# The s–d mixing correction to the $z^2$ level of a complex

I derive the change in the angular overlap matrix $V_{ij}$ of the five metal $nd$ orbitals when the metal $(n+1)s$ orbital is added to the basis. I eliminate first the ligand orbitals and then the $s$ orbital from the eigenvalue problem, and I evaluate the resulting term for tetragonal, square planar, linear and cubic fields. The fall of a level is measured throughout from its position in the same complex with the $s$ orbital uncoupled.

## 1. Premises and conventions

**P1. Basis.** I use a one-electron Hamiltonian $H$, real and symmetric in an orthonormal basis of real orbitals. The metal, at the origin, supplies five orbitals $d_i$ and one orbital $s$. Each ligand $L$ lies in the direction of a unit vector $\mathbf n_L$ and supplies one orbital $\sigma_L$ and two orbitals $\pi_{L\mu}$, with $\mu=1,2$.

**P2. Unperturbed energies.** The five $d$ orbitals have a common diagonal energy, which I take as zero. The $s$ orbital lies above them, at $\Delta>0$. The ligand orbitals lie below them, at $-\delta_L$ and $-\delta_{\pi,L}$, with both $\delta_L$ and $\delta_{\pi,L}$ positive. There is no matrix element between two different metal orbitals or between two different ligand orbitals.

**P3. Cylindrical bonds.** The coupling of the metal to ligand $L$ has cylindrical symmetry about $\mathbf n_L$. I classify the metal orbitals by their angular momentum $|m|$ about that axis. Then $\sigma_L$ couples to the $d$ orbital with $m=0$, with matrix element $h_L$, and to $s$, with matrix element $g_L$. Each $\pi_{L\mu}$ couples to the $d$ orbital with $|m|=1$ that shares its nodal plane, with matrix element $h_{\pi,L}$. The other elements vanish by this symmetry; in particular $s$ does not couple to a $\pi$ orbital.

**P4. Signs.** The product $h_Lg_L$ is unchanged when I reverse the sign of $\sigma_L$, and it changes sign for all ligands at once when I reverse the sign of $s$. I assume that it has the same sign for all ligands and choose the phase of $s$ so that $h_Lg_L\ge 0$.

**P5. Weak $d$–ligand coupling.** I regard all $h_L$ and $h_{\pi,L}$ as proportional to one small parameter $\lambda$ and seek the $d$ levels through order $\lambda^2$. I make no expansion in the $g_L$.

## 2. The angular factors

I write the $d$ orbitals as $d_i=R(r)\sqrt{5/4\pi}\,f_i(\hat{\mathbf r})$, with a common normalised radial function $R$. For a unit vector with components $(x,y,z)$ the angular functions are

$$
f_{z^2}=\tfrac12(2z^2-x^2-y^2),\qquad f_{x^2-y^2}=\tfrac{\sqrt3}{2}(x^2-y^2),
$$

$$
f_{xy}=\sqrt3\,xy,\qquad f_{xz}=\sqrt3\,xz,\qquad f_{yz}=\sqrt3\,yz. \tag{1}
$$

They are mutually orthogonal, and the square of each integrates to $4\pi/5$ over the sphere. In this normalisation the addition theorem for spherical harmonics reads

$$
\sum_i f_i(\mathbf n)f_i(\mathbf n')=P_2(\mathbf n\cdot\mathbf n'),\qquad P_2(t)=\tfrac12(3t^2-1). \tag{2}
$$

The $d$ orbital with $m=0$ about $\mathbf n_L$ has the angular function $P_2(\mathbf n_L\cdot\hat{\mathbf r})$. By (2) it equals $\sum_i f_i(\mathbf n_L)\,d_i$. Its overlap with $d_i$, the angular overlap factor, is therefore

$$
F_{iL}=f_i(\mathbf n_L). \tag{3}
$$

Likewise I call $G_{iL\mu}$ the overlap of $d_i$ with the local $|m|=1$ orbital that is the partner of $\pi_{L\mu}$. Expanding $d_i$ in the local orbitals of ligand $L$ and applying P3 gives

$$
\langle d_i|H|\sigma_L\rangle=F_{iL}h_L,\qquad \langle s|H|\sigma_L\rangle=g_L,\qquad \langle d_i|H|\pi_{L\mu}\rangle=G_{iL\mu}h_{\pi,L}. \tag{4}
$$

The middle element carries no angular factor, because $s$ is unchanged by rotations.

For ligands on the Cartesian axes, (1) gives $F_{xy,L}=F_{xz,L}=F_{yz,L}=0$ and the values in the table. With the $\pi$ orbitals taken parallel to the axes, each of them has one partner among the five $d_i$, with $G=\pm1$.

| Ligand direction | $F_{z^2,L}$ | $F_{x^2-y^2,L}$ | $\pi$ partners |
|---|---|---|---|
| $\pm x$ | $-1/2$ | $\sqrt3/2$ | $xy$, $xz$ |
| $\pm y$ | $-1/2$ | $-\sqrt3/2$ | $xy$, $yz$ |
| $\pm z$ | $1$ | $0$ | $xz$, $yz$ |

## 3. Eliminating the ligand orbitals

I write an eigenfunction of energy $E$ as

$$
\psi=\sum_i c_i\,d_i+c_s\,s+\sum_L a_L\,\sigma_L+\sum_{L,\mu}b_{L\mu}\,\pi_{L\mu}.
$$

Projecting $H\psi=E\psi$ on each basis orbital, with P2 and (4), gives for the metal

$$
E\,c_i=\sum_L F_{iL}h_L\,a_L+\sum_{L,\mu}G_{iL\mu}h_{\pi,L}\,b_{L\mu},\qquad (E-\Delta)\,c_s=\sum_L g_L\,a_L, \tag{5}
$$

and for the ligands

$$
(E+\delta_L)\,a_L=h_L\sum_j F_{jL}c_j+g_L\,c_s,\qquad (E+\delta_{\pi,L})\,b_{L\mu}=h_{\pi,L}\sum_j G_{jL\mu}c_j. \tag{6}
$$

Since different ligand orbitals are not coupled, each equation in (6) contains a single ligand amplitude. For $E$ above the ligand energies I can divide by the factor on its left and insert the result in (5). Collecting the terms in $c_j$ and $c_s$ leaves six equations for the six metal amplitudes:

$$
\sum_j V_{ij}(E)\,c_j+U_i(E)\,c_s=E\,c_i,\qquad \sum_j U_j(E)\,c_j+D(E)\,c_s=0. \tag{7}
$$

The coefficients are

$$
V_{ij}(E)=\sum_L\frac{h_L^2}{E+\delta_L}F_{iL}F_{jL}+\sum_{L,\mu}\frac{h_{\pi,L}^2}{E+\delta_{\pi,L}}G_{iL\mu}G_{jL\mu}, \tag{8}
$$

$$
U_i(E)=\sum_L\frac{h_Lg_L}{E+\delta_L}F_{iL},\qquad D(E)=\Delta-E+\sum_L\frac{g_L^2}{E+\delta_L}. \tag{9}
$$

The matrix $V(E)$ is what would remain with all $g_L=0$. The vector $U(E)$ is an effective coupling between $d$ and $s$: P2 allows no direct element between them, but both couple to the same $\sigma_L$. Each ligand contributes to $U_i$ with one power of $F_{iL}$, because the step from the ligand to $s$ has no angular factor. The scalar $D(E)$ is an effective energy denominator: $\Delta-E$ plus the term from the coupling of $s$ to the ligands, evaluated at the energy $E$.

## 4. Eliminating the s orbital

Where $D(E)\ne0$, the second equation of (7) gives

$$
c_s=-\frac{1}{D(E)}\sum_j U_j(E)\,c_j. \tag{10}
$$

I put this into the first equation and obtain a problem in the space of the five $d$ orbitals:

$$
\sum_j A_{ij}(E)\,c_j=E\,c_i,\qquad A_{ij}(E)=V_{ij}(E)-\frac{U_i(E)\,U_j(E)}{D(E)}. \tag{11}
$$

So far I have rearranged the eigenvalue equations without expanding anything. The new term is a product of a factor that depends on $i$ and a factor that depends on $j$, because it passes through a single intermediate orbital.

## 5. The second-order matrix

To apply P5 I have to identify the $d$ levels. At $\lambda=0$ the Hamiltonian splits into the five $d$ orbitals at zero, the $\pi$ orbitals at $-\delta_{\pi,L}$, and a block $K$ made of $s$ and the $\sigma_L$. Taking the Schur complement of the diagonal ligand part of $K$ gives

$$
\det K=D\prod_L(-\delta_L),\qquad D\equiv D(0)=\Delta+\sum_L\frac{g_L^2}{\delta_L}. \tag{12}
$$

By P2, $D\ge\Delta>0$, so $K$ has no zero eigenvalue. Hence five eigenvalues of $H$, and no others, tend to zero with $\lambda$. These are the $d$ levels.

Near $E=0$ none of the denominators in (8), (9) and (11) vanishes, so $A(E)$ is smooth there. The matrix $V$ is proportional to $\lambda^2$, the vector $U$ is proportional to $\lambda$, and $D(E)$ does not contain $\lambda$. Both terms of $A(E)$ are therefore proportional to $\lambda^2$, and by (11) the $d$ levels are of order $\lambda^2$. At such an energy $A(E)-A(0)$ is of order $\lambda^4$. By Weyl's inequality, the eigenvalues of two symmetric matrices differ by no more than the norm of their difference. The $d$ levels are thus the eigenvalues of $A(0)$, with a remainder of order $\lambda^4$.

I now define the energy parameters of ligand $L$, none of which is negative:

$$
e_{\sigma,L}=\frac{h_L^2}{\delta_L},\qquad e_{\pi,L}=\frac{h_{\pi,L}^2}{\delta_{\pi,L}},\qquad e_{s,L}=\frac{g_L^2}{\delta_L}. \tag{13}
$$

At $E=0$, (8) becomes the angular overlap matrix, a sum of separate ligand contributions:

$$
V_{ij}=\sum_L e_{\sigma,L}F_{iL}F_{jL}+\sum_{L,\mu}e_{\pi,L}\,G_{iL\mu}G_{jL\mu}. \tag{14}
$$

The additional term is $W_{ij}=-U_i(0)U_j(0)/D$. It is of second order in the effective coupling $U$, with the energy denominator $D$. Since $D$ is positive, I can share it between the two factors as $\sqrt D\,\sqrt D$. This leads me to define

$$
e_{ds,L}=\frac1D\left(\frac{h_Lg_L}{\delta_L}\right)^2=\frac{e_{\sigma,L}\,e_{s,L}}{\Delta+\sum_M e_{s,M}}, \tag{15}
$$

where $M$ also runs over the ligands. By P4, $h_Lg_L/(\delta_L\sqrt D)$ is the non-negative root of $e_{ds,L}$. Therefore $U_i(0)/\sqrt D$ equals

$$
u_i=\sum_L F_{iL}\sqrt{e_{ds,L}}, \tag{16}
$$

and the correction to be added to $V_{ij}$ is

$$
\boxed{\,W_{ij}=-u_iu_j=-\Big(\sum_L F_{iL}\sqrt{e_{ds,L}}\Big)\Big(\sum_L F_{jL}\sqrt{e_{ds,L}}\Big).\,} \tag{17}
$$

Under P1–P5 the $d$ levels are the eigenvalues of $V+W$ through order $\lambda^2$, for any arrangement of the ligands. P4 entered at the last step alone: without it, each root in (16) and (17) carries the sign of $h_Lg_L$.

## 6. Consequences for any geometry

**No level rises.** For a normalised vector $c$ of $d$ amplitudes, $c^{\mathsf T}Wc=-(u\cdot c)^2\le0$. By the min–max theorem, no eigenvalue of $V+W$ lies above the corresponding eigenvalue of $V$. The matrix $W$ has the eigenvalue $-|u|^2$ along $u$ and annihilates every combination of $d$ orbitals orthogonal to $u$. If $u$ is an eigenvector of $V$, that one level falls by $|u|^2$ and the other four stay where they were.

**The total fall depends on the angles between bonds.** The sum of the five levels changes by the trace of $W$. Using (2) and (3) in the square of (16), I find

$$
-\operatorname{tr}W=|u|^2=\sum_{L,M}\sqrt{e_{ds,L}\,e_{ds,M}}\;P_2(\mathbf n_L\cdot\mathbf n_M). \tag{18}
$$

The terms with $L\ne M$ show that $W$, unlike $V$, is not additive over the ligands. Two ligands opposite each other reinforce the mixing, since $P_2(-1)=1$. Two at a right angle oppose each other, since $P_2(0)=-1/2$. In addition, the denominator of (15) contains all the ligands, so $e_{ds,L}$ belongs to a ligand in a given complex.

**The fall is bounded by the $\sigma$ antibonding energy.** Let $V^\sigma$ be the first sum in (14), and put $t_L=\sqrt{e_{\sigma,L}}\sum_i c_iF_{iL}$. Then $c^{\mathsf T}V^\sigma c=\sum_L t_L^2$, while (15) and (16) give $u\cdot c=\sum_L t_L\sqrt{e_{s,L}/D}$. The Cauchy–Schwarz inequality and $\sum_L e_{s,L}=D-\Delta$ yield

$$
(u\cdot c)^2\le\Big(1-\frac\Delta D\Big)\sum_L t_L^2,\qquad\text{so}\qquad c^{\mathsf T}(V^\sigma+W)\,c\ge\frac{\Delta}{D}\,c^{\mathsf T}V^\sigma c\ge0. \tag{19}
$$

In this model every combination of $d$ orbitals keeps at least the fraction $\Delta/D$ of its $\sigma$ antibonding energy.

## 7. The individual fields

### Tetragonal ML$_6$

I place four equal equatorial ligands (eq) on $\pm x$ and $\pm y$ and two equal axial ligands (ax) on $\pm z$. The table of section 2 and (16) give

$$
u_{z^2}=4\left(-\tfrac12\right)\sqrt{e_{ds,\mathrm{eq}}}+2\sqrt{e_{ds,\mathrm{ax}}}=-2\left(\sqrt{e_{ds,\mathrm{eq}}}-\sqrt{e_{ds,\mathrm{ax}}}\right).
$$

For $x^2-y^2$ the two ligands on $x$ cancel the two on $y$, so $u_{x^2-y^2}=0$. The other three components vanish term by term. The single element of $W$ that survives is

$$
W_{z^2,z^2}=-4\left(\sqrt{e_{ds,\mathrm{eq}}}-\sqrt{e_{ds,\mathrm{ax}}}\right)^2. \tag{20}
$$

To read this as a level shift I need $V$ to be diagonal in the same basis. Its element between $z^2$ and $x^2-y^2$ receives $-\sqrt3\,e_{\sigma,\mathrm{eq}}/4$ from each ligand on $x$ and the opposite amount from each ligand on $y$, so it vanishes. The other three orbitals have no $\sigma$ factors, and the $\pi$ part is diagonal because each $\pi$ orbital has one partner. Summing the squared factors in (14), I obtain

$$
E_{x^2-y^2}=3e_{\sigma,\mathrm{eq}},\qquad E_{xy}=4e_{\pi,\mathrm{eq}},\qquad E_{xz}=E_{yz}=2e_{\pi,\mathrm{eq}}+2e_{\pi,\mathrm{ax}},
$$

$$
E_{z^2}=e_{\sigma,\mathrm{eq}}+2e_{\sigma,\mathrm{ax}}-4\left(\sqrt{e_{ds,\mathrm{eq}}}-\sqrt{e_{ds,\mathrm{ax}}}\right)^2. \tag{21}
$$

The $z^2$ level falls whether the axial parameter $e_{ds}$ is smaller or larger than the equatorial one. The fall is quadratic in the difference of their roots.

### Square planar ML$_4$

I set the axial couplings to zero and drop the label eq. Then $u_{z^2}=-2\sqrt{e_{ds}}$ and $D=\Delta+4e_s$, so $z^2$ falls by $4e_{ds}$:

$$
E_{z^2}=e_\sigma-4e_{ds}=e_\sigma\,\frac{\Delta}{\Delta+4e_s}. \tag{22}
$$

The second form follows from (15) and attains the bound (19). The other levels are $3e_\sigma$ for $x^2-y^2$, $4e_\pi$ for $xy$ and $2e_\pi$ for $xz$ and $yz$. Since (22) lies below $3e_\sigma$, the $z^2$ level is the lowest of the five when

$$
e_\sigma-4e_{ds}<2e_\pi. \tag{23}
$$

The amplitudes show where the factor $\Delta/D$ comes from. With $U_{z^2}(0)=-2hg/\delta$, (10) gives, to first order in $\lambda$,

$$
\eta\equiv\frac{c_s}{c_{z^2}}=\frac{2hg}{\delta D},\qquad \langle d_{z^2}+\eta s|H|\sigma_L\rangle=-\frac h2+\eta g=-\frac h2\,\frac{\Delta}{D}. \tag{24}
$$

The admixed $s$ orbital thus cancels part of the coupling of $d_{z^2}$ to each of the four ligands.

### Linear ML$_2$

I set the equatorial couplings to zero instead. Then $u_{z^2}=2\sqrt{e_{ds}}$ and $D=\Delta+2e_s$, and $z^2$ again falls by $4e_{ds}$:

$$
E_{z^2}=2e_\sigma-4e_{ds}=2e_\sigma\,\frac{\Delta}{\Delta+2e_s}. \tag{25}
$$

Four factors of $-1/2$ and two factors of $1$ have sums of equal magnitude, which is why the coefficient is the same as in the square. The sums have opposite signs, so by (10) the $s$ orbital enters with the opposite phase. In each case $e_{ds}$ is to be formed with the $D$ of that complex.

### Cubic symmetry

Each function in (1) is a quadratic form, $f_i(\mathbf n)=\mathbf n^{\mathsf T}T_i\,\mathbf n$, with a traceless symmetric $3\times3$ matrix $T_i$. I can therefore write (16) as

$$
u_i=\operatorname{tr}(T_iQ),\qquad Q=\sum_L\sqrt{e_{ds,L}}\;\mathbf n_L\mathbf n_L^{\mathsf T}. \tag{26}
$$

A symmetry operation of the complex permutes ligands with equal parameters and leaves $Q$ unchanged. Every cubic point group contains twofold rotations about three perpendicular axes, which I take as $x$, $y$ and $z$, and a threefold rotation about the body diagonal. Each off-diagonal element of $Q$ changes sign under one of the twofold rotations and must vanish. The threefold rotation permutes the diagonal elements, which must then be equal. So $Q$ is a multiple of the unit matrix, and $u_i$ is proportional to $\operatorname{tr}T_i=0$. Hence $W=0$ in the octahedron, the tetrahedron, the cube and every other field of cubic symmetry.

The same argument holds with the weights $h_Lg_L/(E+\delta_L)$ in $Q$ and gives $U_i(E)=0$ at every energy at which it is defined. The first equation of (7) then contains no $g_L$, so in cubic symmetry the $d$ levels are unaffected by $s$ to all orders in $\lambda$.

For the octahedron, (20) with equal parameters agrees with this. So does (18): each ligand contributes $1$ with itself, $1$ with the opposite ligand and $4\times(-1/2)$ with its four neighbours. In the tetrahedron the cosine of the bond angle is $-1/3$, and $P_2(-1/3)=-1/3$, so each ligand contributes $1+3\times(-1/3)=0$.

## 8. The square plane without expansion

For the square I can find the remainder that P5 leaves out. I number the ligands $1$ to $4$ around the ring, starting on $+x$. By (4), the combination $\frac12(\sigma_1+\sigma_2+\sigma_3+\sigma_4)$ couples to $d_{z^2}$ with the element $-h$ and to $s$ with the element $2g$. These three orbitals couple to nothing else. In the order $d_{z^2}$, $s$, ligand combination, their block is

$$
\begin{pmatrix}0&0&-h\\0&\Delta&2g\\-h&2g&-\delta\end{pmatrix}. \tag{27}
$$

Let $a$ be the amplitude of the ligand combination. The second row gives $c_s=-2ga/(\Delta-E)$. The third row then gives $N(E)\,a=-h\,c_{z^2}$, with $N$ as defined below, and the first gives $E\,c_{z^2}=-ha$. Together they require

$$
E\,N(E)=h^2,\qquad N(E)=\delta+E+\frac{4g^2}{\Delta-E}. \tag{28}
$$

For $g\ne0$ and $0\le E<\Delta$, the function $N$ is positive and increasing, and $E\,N(E)$ rises from zero to infinity. There is thus one root $E_*$ in this interval. It tends to zero with $h$, so it is the $z^2$ level. Its leading term is $E_2=h^2/N(0)$. Since $N(0)=\delta(\Delta+4e_s)/\Delta$, this reproduces (22).

Inserting $N(E)=N(0)+N'(0)E+\dots$ in (28) and iterating once gives the next term:

$$
E_*=E_2-\frac{1+4g^2/\Delta^2}{\delta+4g^2/\Delta}\,E_2^2+O(\lambda^6). \tag{29}
$$

The monotonic rise of $N$ also gives bounds. From $N(E_*)>N(0)$ I get $E_*<E_2$. If $E_2<\Delta$, it follows that $N(E_*)<N(E_2)$, and so

$$
\frac{h^2}{N(E_2)}<E_*<E_2. \tag{30}
$$

Each of the other $d$ orbitals couples to one normalised ligand combination, and the square of that coupling is the sum of the squared couplings to the separate ligand orbitals. For $x^2-y^2$ it is $kh^2$ with $k=3$. The two-level equation $E(E+\delta)=kh^2$ has the upper root

$$
E=\frac\delta2\left(\sqrt{1+\frac{4kh^2}{\delta^2}}-1\right), \tag{31}
$$

whose leading term is $kh^2/\delta$ and whose expansion parameter is $kh^2/\delta^2$. The same formula holds with $h_\pi$ and $\delta_\pi$ for $xy$ ($k=4$) and for $xz$ and $yz$ ($k=2$). With $h$, $\delta$ and $k=1$ it gives the $z^2$ level when $s$ is uncoupled.

## 9. Numerical illustration: planar CuCl$_4^{2-}$

I model the ion as a $d^9$ copper(II) centre with four chloride ligands on $\pm x$ and $\pm y$. The metal orbitals are $3d$ and $4s$, and each chloride supplies three filled $3p$ orbitals, one $\sigma$ and two $\pi$. This makes 18 orbitals and 33 electrons. The six parameters in the table are assumed round values, so the results are those of the model and are not measured properties of the ion.

| Assumed parameter | Symbol | Value (eV) |
|---|---|---|
| Height of $4s$ above $3d$ | $\Delta$ | 6 |
| Depth of ligand $\sigma$ below $3d$ | $\delta$ | 4 |
| Depth of ligand $\pi$ below $3d$ | $\delta_\pi$ | 3 |
| $3d$–$\sigma$ coupling | $h$ | 1.2 |
| $3d$–$\pi$ coupling | $h_\pi$ | 0.5 |
| $4s$–$\sigma$ coupling | $g$ | 3 |

From (13) I get $e_\sigma$ = 0.360 eV, $e_\pi$ = 0.0833 eV and $e_s$ = 2.25 eV. With four ligands, the energy denominator in (12) is $D$ = 15 eV. Then (15) gives $e_{ds}$ = 0.0540 eV, and the $z^2$ level falls by $4e_{ds}$ = 0.216 eV. It keeps the fraction $\Delta/D$ = 0.400 of its $\sigma$ antibonding energy, and the amplitude ratio (24) is $\eta$ = 0.120.

The next table gives the levels in eV above the unperturbed $3d$ energy. The second-order values come from section 7 and the unexpanded ones from (28) and (31).

| Level | Second order | Unexpanded |
|---|---|---|
| $x^2-y^2$ | 1.080 | 0.884 |
| $z^2$, $4s$ uncoupled | 0.360 | 0.332 |
| $xy$ | 0.333 | 0.303 |
| $xz$, $yz$ | 0.167 | 0.158 |
| $z^2$, $4s$ coupled | 0.144 | 0.140 |

The columns differ most for $x^2-y^2$, where the expansion parameter $3h^2/\delta^2$ is 0.27. For $z^2$ with $4s$ coupled, the fourth-order term in (29) lowers the second-order value by 0.0041 eV. The root $E_*$ = 0.1400 eV lies between the bounds (30), which are 0.1399 eV and 0.1440 eV. The unexpanded fall of $z^2$ is 0.192 eV, or 0.891 times the second-order value $4e_{ds}$.

In both columns the mixing changes the order of the levels. With $4s$ uncoupled, $z^2$ is the second highest $d$ level, above $xy$. With $4s$ coupled, condition (23) is met, and the order is

$$
E_{x^2-y^2}>E_{xy}>E_{xz}=E_{yz}>E_{z^2}.
$$

The twelve levels below zero take 24 electrons, and the remaining nine leave one hole in $x^2-y^2$. I take each $d$–$d$ excitation energy as the difference of two one-electron levels. At second order, the excitations into $x^2-y^2$ from $xy$ and from $xz,yz$ lie at $3e_\sigma-4e_\pi$ = 0.747 eV and $3e_\sigma-2e_\pi$ = 0.913 eV, with or without the $4s$ orbital. The excitation from $z^2$ moves from $2e_\sigma$ = 0.720 eV to $2e_\sigma+4e_{ds}$ = 0.936 eV, so the $s$–$d$ mixing turns the lowest of the model's three $d$–$d$ excitations into the highest.

The excitation from $z^2$ alone rises with the coupling $g$, passing that from $xy$ at $g$ = 0.69 eV and that from $xz,yz$ at $g$ = 2.6 eV, beyond which condition (23) holds. I plot the three second-order excitation energies against $g$, with the other five parameters held at their assumed values. By (22) the rising curve starts at $2e_\sigma$ and stays below $3e_\sigma$ = 1.08 eV, the value it would reach if $z^2$ lost all its $\sigma$ antibonding energy.

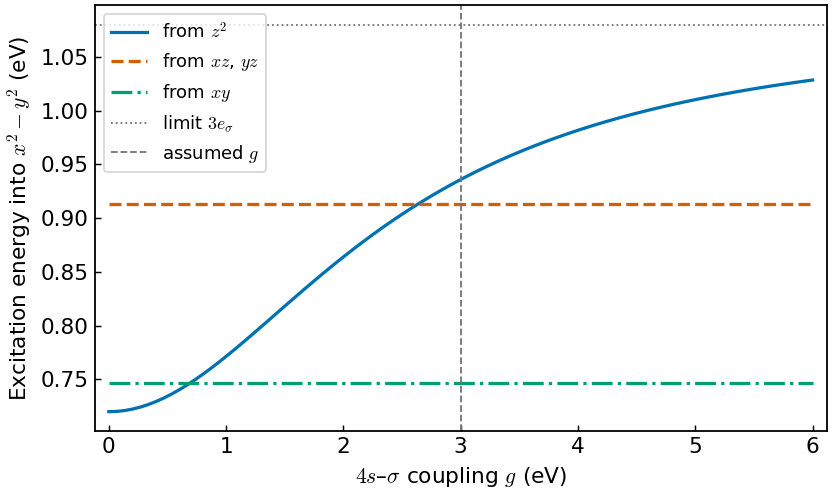

